\section{Exactness of the rejection-free residence-time algorithm}

\subsection{Premises and conventions}

A vacancy in a copper line moves by jumps between lattice sites. The model is a finite simulation cell, so the number of configurations (states) is finite. Three premises are used.

\begin{enumerate}
\item In state $i$ there is a finite list of events $m=1,\dots,M_i$ with rates $r_m\ge 0$. Every event changes the state.
\item The rates depend on the current state alone. They do not depend on time or on the earlier path.
\item The random numbers drawn by the algorithm are independent and uniform on $(0,1)$.
\end{enumerate}

The symbol $k_{ji}$ denotes the rate from $i$ to $j$: the second index is the state that is left. If several events lead from $i$ to $j$, then $k_{ji}$ is the sum of their rates. The total exit rate of state $i$ is
\begin{equation}
R_i=\sum_{j\ne i}k_{ji}=\sum_{m=1}^{M_i} r_m .
\label{eq:R}
\end{equation}
The probability $P_j(t)$ of state $j$ obeys the master equation
\begin{equation}
\frac{dP_j}{dt}=\sum_{i\ne j}k_{ji}P_i-R_jP_j=\sum_i W_{ji}P_i ,
\qquad W_{ji}=k_{ji}-R_i\delta_{ji},
\label{eq:master}
\end{equation}
with the convention $k_{ii}=0$. Its solution is $P(t)=e^{Wt}P(0)$.

The \emph{jump process of the master equation} is the process with right-continuous, piecewise constant paths $X(t)$ whose joint probabilities at times $0=t_0<t_1<\dots<t_n$ are
\begin{equation}
\Pr[X(t_0)=j_0,\dots,X(t_n)=j_n]
=P_{j_0}(0)\prod_{q=1}^{n}\left[e^{W(t_q-t_{q-1})}\right]_{j_qj_{q-1}} .
\label{eq:fdd}
\end{equation}
For right-continuous paths on a finite set of states, these joint probabilities fix the probability law of the whole path. To prove exactness is therefore to prove \eqref{eq:fdd} for the paths that the algorithm generates.

\subsection{The algorithm}

The initial state is drawn from $P(0)$. In state $i$ with $R_i>0$, one step is as follows.

\begin{enumerate}
\item Form the partial sums $S_m=r_1+\dots+r_m$, with $S_0=0$ and $S_{M_i}=R_i$.
\item Draw $v$ and choose the event $m$ for which $S_{m-1}\le vR_i<S_m$.
\item Draw $u$, independent of $v$, and set the residence time
\begin{equation}
\tau=-\frac{\ln u}{R_i}.
\label{eq:tau}
\end{equation}
\item Advance the clock by $\tau$, then carry out event $m$.
\end{enumerate}

The rate in \eqref{eq:tau} belongs to the state being left. If $R_i=0$, no event is possible and the path stays in $i$ for all later times.

\subsection{Step 1: the law of one step}

The number $v$ falls in the interval $[S_{m-1}/R_i,\,S_m/R_i)$ with a probability equal to its length, $r_m/R_i$. Adding the events that lead to the same state $j$ gives the probability $k_{ji}/R_i$ for the target $j$.

Since $-\ln u/R_i>t$ is equivalent to $u<e^{-R_it}$, the residence time satisfies
\begin{equation}
\Pr[\tau>t]=e^{-R_it},\qquad t\ge 0 .
\label{eq:surv}
\end{equation}
Because $u$ and $v$ are independent, the two probabilities multiply:
\begin{equation}
\Pr[\tau>t,\ \text{target }j]=\frac{k_{ji}}{R_i}\,e^{-R_it}.
\label{eq:joint}
\end{equation}
Minus the derivative with respect to $t$ is the joint density of residence time and target,
\begin{equation}
f_{ji}(t)=k_{ji}\,e^{-R_it}.
\label{eq:density}
\end{equation}

\subsection{Step 2: the path is defined for all times}

Infinitely many jumps in a finite time would leave the later path undefined. Let $R_{\max}$ be the largest exit rate, which is finite because the number of states is finite. If the path reaches a state with $R_i=0$, it has finitely many jumps. Otherwise step $n$ lasts
\begin{equation}
\tau_n\ge \frac{-\ln u_n}{R_{\max}} .
\end{equation}
By the second Borel--Cantelli lemma, which applies to independent events whose probabilities have a divergent sum, $u_n<1/2$ holds for infinitely many $n$ with probability one. Each such step lasts longer than $\ln 2/R_{\max}$, so the clock passes every finite time.

\subsection{Step 3: the path has no memory}

Stop the clock at a fixed time $t$. Let the path be in state $i$ with $R_i>0$, and let it have entered this state a time $a$ earlier. What is known about the current step is that $\tau>a$. The numbers $u$ and $v$ of this step are independent of all earlier ones, so the earlier path gives no further information on them. From \eqref{eq:surv} and \eqref{eq:joint},
\begin{equation}
\Pr[\tau>a+s,\ \text{target }j\mid \tau>a]
=\frac{(k_{ji}/R_i)\,e^{-R_i(a+s)}}{e^{-R_ia}}
=\frac{k_{ji}}{R_i}\,e^{-R_is}.
\label{eq:memory}
\end{equation}
The right-hand side is \eqref{eq:joint} with $t$ replaced by $s$: the age $a$ has dropped out. The remaining residence time and the target thus have the law of a fresh step from $i$, and all later steps use new random numbers. If $R_i=0$, the future is the constant path $i$, again the same as for a fresh start.

Hence the future after $t$, given the whole past, is distributed as a new run started in $X(t)$. This is the Markov property. With
\begin{equation}
p_{ji}(t)=\Pr[X(t)=j\mid X(0)=i],
\end{equation}
its repeated use at $t_1,\dots,t_{n-1}$ gives
\begin{equation}
\Pr[X(t_0)=j_0,\dots,X(t_n)=j_n]
=P_{j_0}(0)\prod_{q=1}^{n}p_{j_qj_{q-1}}(t_q-t_{q-1}).
\label{eq:chain}
\end{equation}
It remains to show that $p(t)=e^{Wt}$.

\subsection{Step 4: the transition probabilities}

Start in $i$ with $R_i>0$ and sort the paths by their first jump. Either no jump has occurred by time $t$, with probability $e^{-R_it}$, and the state is still $i$; or the first jump occurred at some time $s<t$ and led to a state $l$, with density \eqref{eq:density}. In the second case a fresh run from $l$ has to be in $j$ after the remaining time $t-s$. Therefore
\begin{equation}
p_{ji}(t)=\delta_{ji}e^{-R_it}
+\sum_{l\ne i}\int_0^t k_{li}e^{-R_is}\,p_{jl}(t-s)\,ds .
\label{eq:renewal}
\end{equation}
Substitute $r=t-s$ and multiply by $e^{R_it}$:
\begin{equation}
e^{R_it}p_{ji}(t)=\delta_{ji}
+\sum_{l\ne i}k_{li}\int_0^t e^{R_ir}\,p_{jl}(r)\,dr .
\label{eq:shifted}
\end{equation}
The probabilities are bounded, and they are right-continuous because the paths are, so the integrals exist and are continuous in $t$. Then $p_{ji}$ is continuous as well. The integrands are now continuous, and both sides can be differentiated:
\begin{equation}
e^{R_it}\left(\frac{dp_{ji}}{dt}+R_ip_{ji}\right)
=\sum_{l\ne i}k_{li}\,e^{R_it}\,p_{jl}(t).
\end{equation}
Division by $e^{R_it}$ and the definition of $W$ in \eqref{eq:master} give
\begin{equation}
\frac{dp_{ji}}{dt}=\sum_{l\ne i}p_{jl}k_{li}-p_{ji}R_i=\sum_l p_{jl}W_{li}.
\label{eq:backward}
\end{equation}
For $R_i=0$ the path stays in $i$, so $dp_{ji}/dt=0$; column $i$ of $W$ is zero too, and \eqref{eq:backward} holds again.

In matrix form, $dp/dt=pW$ with $p(0)=1$. A linear differential equation with constant coefficients has one solution for a given initial value, here
\begin{equation}
p(t)=e^{Wt}.
\label{eq:result}
\end{equation}
Inserting \eqref{eq:result} in \eqref{eq:chain} gives \eqref{eq:fdd}. The algorithm therefore generates the jump process of the master equation, with its correlations between different times as well as its occupation probabilities. \hfill$\square$

\subsection{Two consequences for simulation errors}

\paragraph{Sampling error.} No time step has entered, so there is no time-discretisation error. What remains, in exact arithmetic and with ideal random numbers, is statistical. If an outcome has probability $p$, the fraction of $N$ independent runs that show it has mean $p$ and standard deviation
\begin{equation}
\sigma=\sqrt{\frac{p(1-p)}{N}} ,
\label{eq:sigma}
\end{equation}
because the number of such runs is binomially distributed.

\paragraph{Replacing the random time by its mean.} From \eqref{eq:surv}, $\tau$ has mean $1/R_i$ and variance $1/R_i^2$. Advancing the clock by $1/R_i$ at every step keeps the mean but sets the variance to zero. The probability of no jump before a time $t<1/R_i$ becomes 1 instead of $e^{-R_it}$, so this variant does not generate the same process.

\subsection{Illustration: a vacancy in a copper line at 600 K}

The vacancy sits on an fcc lattice, far from other defects, in a cell large enough for its twelve nearest neighbours to be distinct sites. The line runs along $[100]$. Of the twelve jumps, four have a positive component along the line, four have none and four have a negative one.

The model sets the attempt frequency to $\nu=k_B\Theta/h$, with the compiled Debye temperature of copper, $\Theta=$ 343 K (listed by Wikipedia, temperature not stated). This gives $\nu=$ 7.15 × 10¹² s$^{-1}$. The migration barrier is assumed to be $E=$ 0.7 eV. A bias along the line is assumed to lower the barrier of the forward jumps by $\Delta=$ 10 meV and to raise that of the backward jumps by the same amount. The rates per jump are
\begin{equation}
k_\pm=\nu\,e^{-(E\mp\Delta)/k_BT},\qquad k_0=\nu\,e^{-E/k_BT},
\qquad R=4(k_++k_0+k_-).
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Jumps & Rate per jump (s$^{-1}$) & Probability of the group \\
\hline
1--4, forward & 1.14 × 10⁷ & 0.399 \\
5--8, sideways & 9.43 × 10⁶ & 0.329 \\
9--12, backward & 7.77 × 10⁶ & 0.271
\end{tabular}
\end{center}

The total rate is $R=$ 1.15 × 10⁸ s$^{-1}$ and the mean residence time is $1/R=$ 8.73 ns.

\paragraph{One step.} Let the draws be $v=$ 0.5 and $u=$ 0.3. The partial sums satisfy $S_5/R=$ 0.482 and $S_6/R=$ 0.564, and $v$ lies between them. Event 6, a sideways jump, is chosen. The clock advances by $-\ln u/R=$ 10.5 ns.

\paragraph{Comparison with the master equation.} What is the probability that the first jump is a forward one and occurs within $t=$ 10 ns? By \eqref{eq:density}, the algorithm gives
\begin{equation}
p=\int_0^t 4k_+e^{-Rs}\,ds=\frac{4k_+}{R}\left(1-e^{-Rt}\right),
\end{equation}
which is 0.27240. For the master equation, take four states: the starting site and three end states that collect the forward, sideways and backward first jumps and have no exits. The entry of $e^{Wt}$ from the starting site to the forward end state, computed as a matrix exponential, is 0.27240. The two values agree. In 10000 independent runs, the fraction with this outcome has, by \eqref{eq:sigma}, a standard deviation of 0.0045.

The time $t$ is varied in the figure, which shows the probability $p$ of a forward first jump by $t$ at $T=$ 600 K, with $E=$ 0.7 eV and $\Delta=$ 10 meV held fixed. With the random residence time, $p$ rises smoothly from zero towards the horizontal line at $4k_+/R$, and part of this rise comes before the mean time $1/R=$ 8.73 ns, the vertical line. A clock that advances by exactly $1/R$ would give zero to the left of the vertical line and the full value $4k_+/R$ to its right.

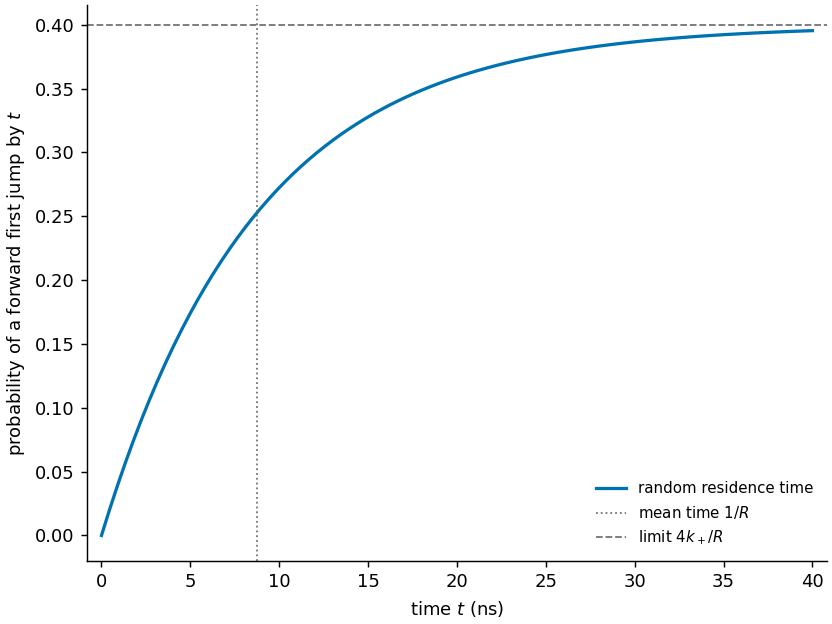

